\section*{The smallest chlorine dose for a clean lamp wall}

\noindent\textbf{Student.} The infrared heater lamp for wafer annealing has its tungsten filament at 3000 K and its wall at 900 K. I want the smallest chlorine dose that keeps tungsten off the wall. But I have readings from four sealed cells, and no reaction rates at all.

\medskip
\noindent\textbf{Lecturer.} The cells suffice for a model lamp. Their readings are made for this exercise and rounded as data are. Each cell holds solid tungsten in equilibrium with its gas. Cells 1 to 3 are at the filament temperature. There $a$ is the partial pressure of Cl atoms and $s$ that of all gaseous tungsten, counted in atoms. The $\pm$ values are independent standard uncertainties.

\begin{center}
\begin{tabular}{ccc}
cell & $a$ / Pa & $s$ / mPa \\ \hline
1 & 10.0 $\pm$ 0.2 & 6.2 $\pm$ 0.1 \\
2 & 50.0 $\pm$ 0.5 & 32.1 $\pm$ 0.4 \\
3 & 30.0 $\pm$ 0.3 & 15.1 $\pm$ 0.2
\end{tabular}
\end{center}

Cell 4 is at the wall temperature. Its gas has a tungsten-to-chlorine atom ratio of 0.247 $\pm$ 0.006.

\medskip
\noindent\textbf{Student.} Between filament and wall the gas reacts at rates nobody gave me. How can equilibrium cells say anything about it?

\medskip
\noindent\textbf{Lecturer.} Count atoms instead of molecules. Take a steady, axially uniform lamp at uniform total pressure, with ideal gases. The reactive species are dilute in an inert fill and share one diffusivity $D$, which may vary with radius. Thermal diffusion and radial flow are excluded. For species $i$ with mole fraction $x_i$, net production rate $R_i$ and total gas concentration $c$,
\begin{equation}
\frac{1}{r}\frac{d}{dr}(rJ_i)=R_i,\qquad J_i=-cD\frac{dx_i}{dr}.
\end{equation}
Let species $i$ contain $\nu_i$ tungsten atoms, and put $X_{\mathrm W}=\sum_i\nu_i x_i$. Reactions conserve atoms, so $\sum_i\nu_iR_i=0$ and
\begin{equation}
r\,cD\,\frac{dX_{\mathrm W}}{dr}=\mathrm{constant}.
\end{equation}
Without a wall deposit the constant is zero, so $X_{\mathrm W}$ is uniform. The wall takes up no chlorine either, so $X_{\mathrm{Cl}}$ is uniform by the same steps. Hence $\lambda=X_{\mathrm W}/X_{\mathrm{Cl}}$ is uniform, and no rate has entered.

\medskip
\noindent\textbf{Student.} I don't accept that this protects the wall. If the reactions are slow, bare tungsten atoms arrive there and stick, whatever $\lambda$ is.

\medskip
\noindent\textbf{Lecturer.} Correct: uniform $\lambda$ needs no rates, but a clean wall needs a further premise. Let the gas next to each surface be in chemical equilibrium, and let tungsten be the one possible condensed phase. The filament has no net exchange of tungsten, so the gas beside it is saturated, and $\lambda$ takes the filament value $\lambda_f$. Suppose $\lambda_f$ lies below the saturation value $\lambda_w$ at the wall. For the same total chlorine, the wall gas then holds less chloride and more free chlorine than a saturated gas, so solid tungsten is unstable there. At equality it has no drive to grow. The criterion is
\begin{equation}
\lambda_w\ge\lambda_f .
\end{equation}

\medskip
\noindent\textbf{Student.} Then I need $\lambda_w$ at every dose, and cell 4 gives it at one.

\medskip
\noindent\textbf{Lecturer.} Here the model helps. At wall saturation, let all tungsten and chlorine be bound in a single gaseous chloride WCl$_n$, at every dose considered. Then $\lambda_w=1/n$, and to first order $\sigma_n=n^2\sigma_\lambda$. The reading gives $n=$ 4.05 $\pm$ 0.098. Since $n$ is an integer, we take $n=4$; the ratios $1/3$ and $1/5$ both lie more than five standard uncertainties from the reading. So $\lambda_w=1/4$.

At the filament, let the reactive gas consist of W, Cl and WCl$_2$. With tungsten vapour pressure $p$ and $\kappa=p_{\mathrm{WCl_2}}/a^2$, both fixed by temperature over solid tungsten,
\begin{equation}
s=p+\kappa a^2,\qquad b=a+2\kappa a^2,
\end{equation}
where $b$ is the total chlorine, counted as atoms and expressed as a pressure. This $b$ is the dose; it is uniform in the lamp because $X_{\mathrm{Cl}}$ and the total pressure are. Cells 1 and 2 yield
\begin{equation}
\kappa=\frac{s_2-s_1}{\Delta},\qquad
p=\frac{a_2^2s_1-a_1^2s_2}{\Delta},\qquad
\Delta=a_2^2-a_1^2 .
\end{equation}
The values are $p=$ 5.12 mPa and $\kappa=$ 10.8 MPa$^{-1}$.

\medskip
\noindent\textbf{Student.} Two readings, two unknowns. That fit cannot fail. And the chlorine readings are uncertain too.

\medskip
\noindent\textbf{Lecturer.} Both points can be settled. Vary $s_i=p+\kappa a_i^2$ to first order:
\begin{equation}
e_i\equiv\delta s_i-2\kappa a_i\,\delta a_i=\delta p+a_i^2\,\delta\kappa .
\end{equation}
The chlorine error thus joins the tungsten error in one quantity, with variance $\sigma_i^2=\sigma_{s_i}^2+(2\kappa a_i\sigma_{a_i})^2$. Solving for the parameter errors gives
\begin{equation}
\delta p=\frac{a_2^2e_1-a_1^2e_2}{\Delta},\qquad
\delta\kappa=\frac{e_2-e_1}{\Delta}.
\end{equation}
So the standard uncertainties are 0.12 mPa for $p$ and 0.28 MPa$^{-1}$ for $\kappa$.

Cell 3 was kept out of the fit. Its residual $s_3-p-\kappa a_3^2$ has the error
\begin{equation}
e_3-\frac{a_2^2-a_3^2}{\Delta}\,e_1-\frac{a_3^2-a_1^2}{\Delta}\,e_2 .
\end{equation}
The residual is 0.27 mPa and its standard uncertainty 0.36 mPa. The model passes this check.

\medskip
\noindent\textbf{Student.} Now the dose.

\medskip
\noindent\textbf{Lecturer.} Insert $\lambda_f=s/b$ into the criterion:
\begin{equation}
\frac{p+\kappa a^2}{a+2\kappa a^2}\le\frac14
\quad\Longleftrightarrow\quad
2\kappa a^2-a+4p\le0 .
\end{equation}
Here $32\kappa p<1$, so the condition holds between two positive roots. The smaller root and its dose are
\begin{equation}
a_*=\frac{8p}{1+\sqrt{1-32\kappa p}},\qquad
b_{\min}=a_*+2\kappa a_*^2=2a_*-4p .
\end{equation}

\medskip
\noindent\textbf{Student.} The errors of $p$ and $\kappa$ come from the same readings. You can't just add their squares.

\medskip
\noindent\textbf{Lecturer.} So we go back to the independent $e_1$ and $e_2$. Varying the quadratic equation for $a_*$ gives
\begin{equation}
\delta a_*=\frac{4\,\delta p+2a_*^2\,\delta\kappa}{1-4\kappa a_*},
\end{equation}
and $\delta b_{\min}=2\,\delta a_*-4\,\delta p$ becomes $C_1e_1+C_2e_2$ with
\begin{equation}
C_1=\frac{4\left[(1+4\kappa a_*)a_2^2-a_*^2\right]}{\Delta(1-4\kappa a_*)},
\end{equation}
\begin{equation}
C_2=\frac{4\left[a_*^2-(1+4\kappa a_*)a_1^2\right]}{\Delta(1-4\kappa a_*)},
\end{equation}
\begin{equation}
\sigma_b=\sqrt{C_1^2\sigma_1^2+C_2^2\sigma_2^2}.
\end{equation}
The result is $b_{\min}=$ 20.5 mPa with $\sigma_b=$ 0.47 mPa.

\medskip
\noindent\textbf{Student.} Then why fit $\kappa$? At the limit $b_{\min}=4p+4\kappa a_*^2$, and the second term is a fraction 8.8 × 10⁻⁷ of the whole.

\medskip
\noindent\textbf{Lecturer.} Because $\kappa$ removes the chloride from the readings. If you took all gaseous tungsten in cell 1 for vapour, you would put $4s_1=$ 24.8 mPa in place of $4p=$ 20.5 mPa.

\medskip
\noindent\textbf{Student.} And my lamp, filled to $b=$ 5.0 Pa?

\medskip
\noindent\textbf{Lecturer.} Solve $b=a+2\kappa a^2$ for its positive root:
\begin{equation}
a=\frac{2b}{1+\sqrt{1+8\kappa b}},\qquad \lambda_f=\frac{p+\kappa a^2}{b}.
\end{equation}
This gives $\lambda_f=$ 0.00108, below $1/4$. Under the stated premises, the model lamp's wall stays clean.

How does the margin between $\lambda_f$ and $\lambda_w$ change with the dose? The plot shows both ratios against $b$, with the filament at 3000 K, the wall at 900 K, and $p$ and $\kappa$ from cells 1 and 2. The filament curve crosses the wall line at $b_{\min}$, where it coincides with its vapour part $p/b$; your lamp lies far below the wall line, and at still larger doses the chloride lifts $\lambda_f$ clearly above $p/b$.

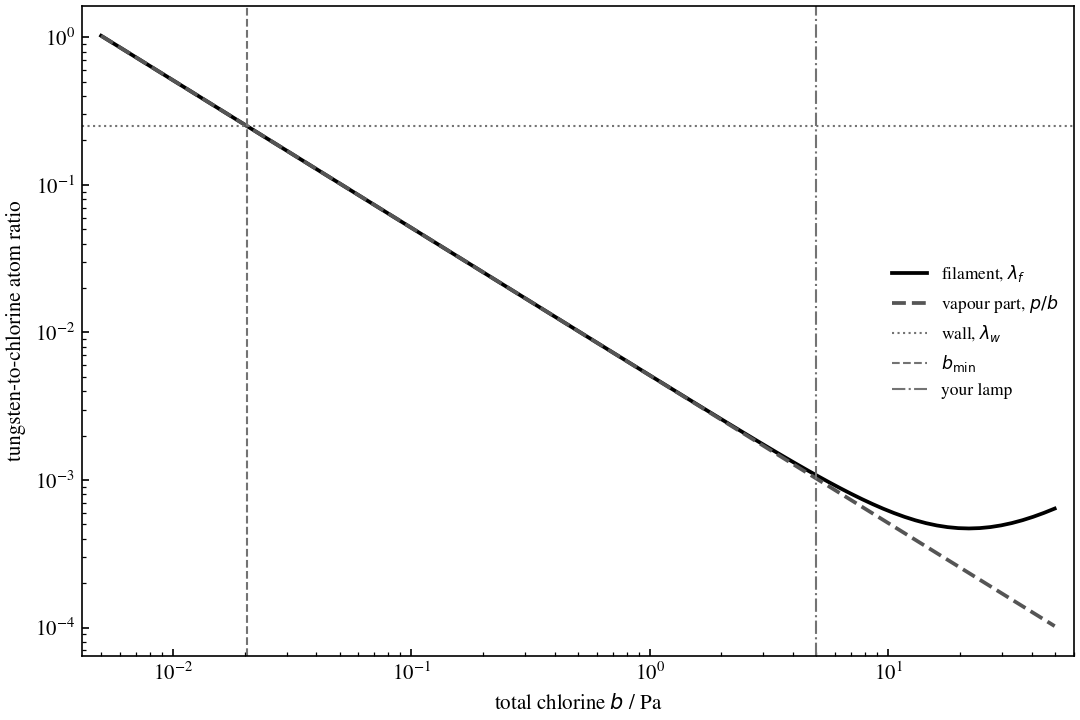

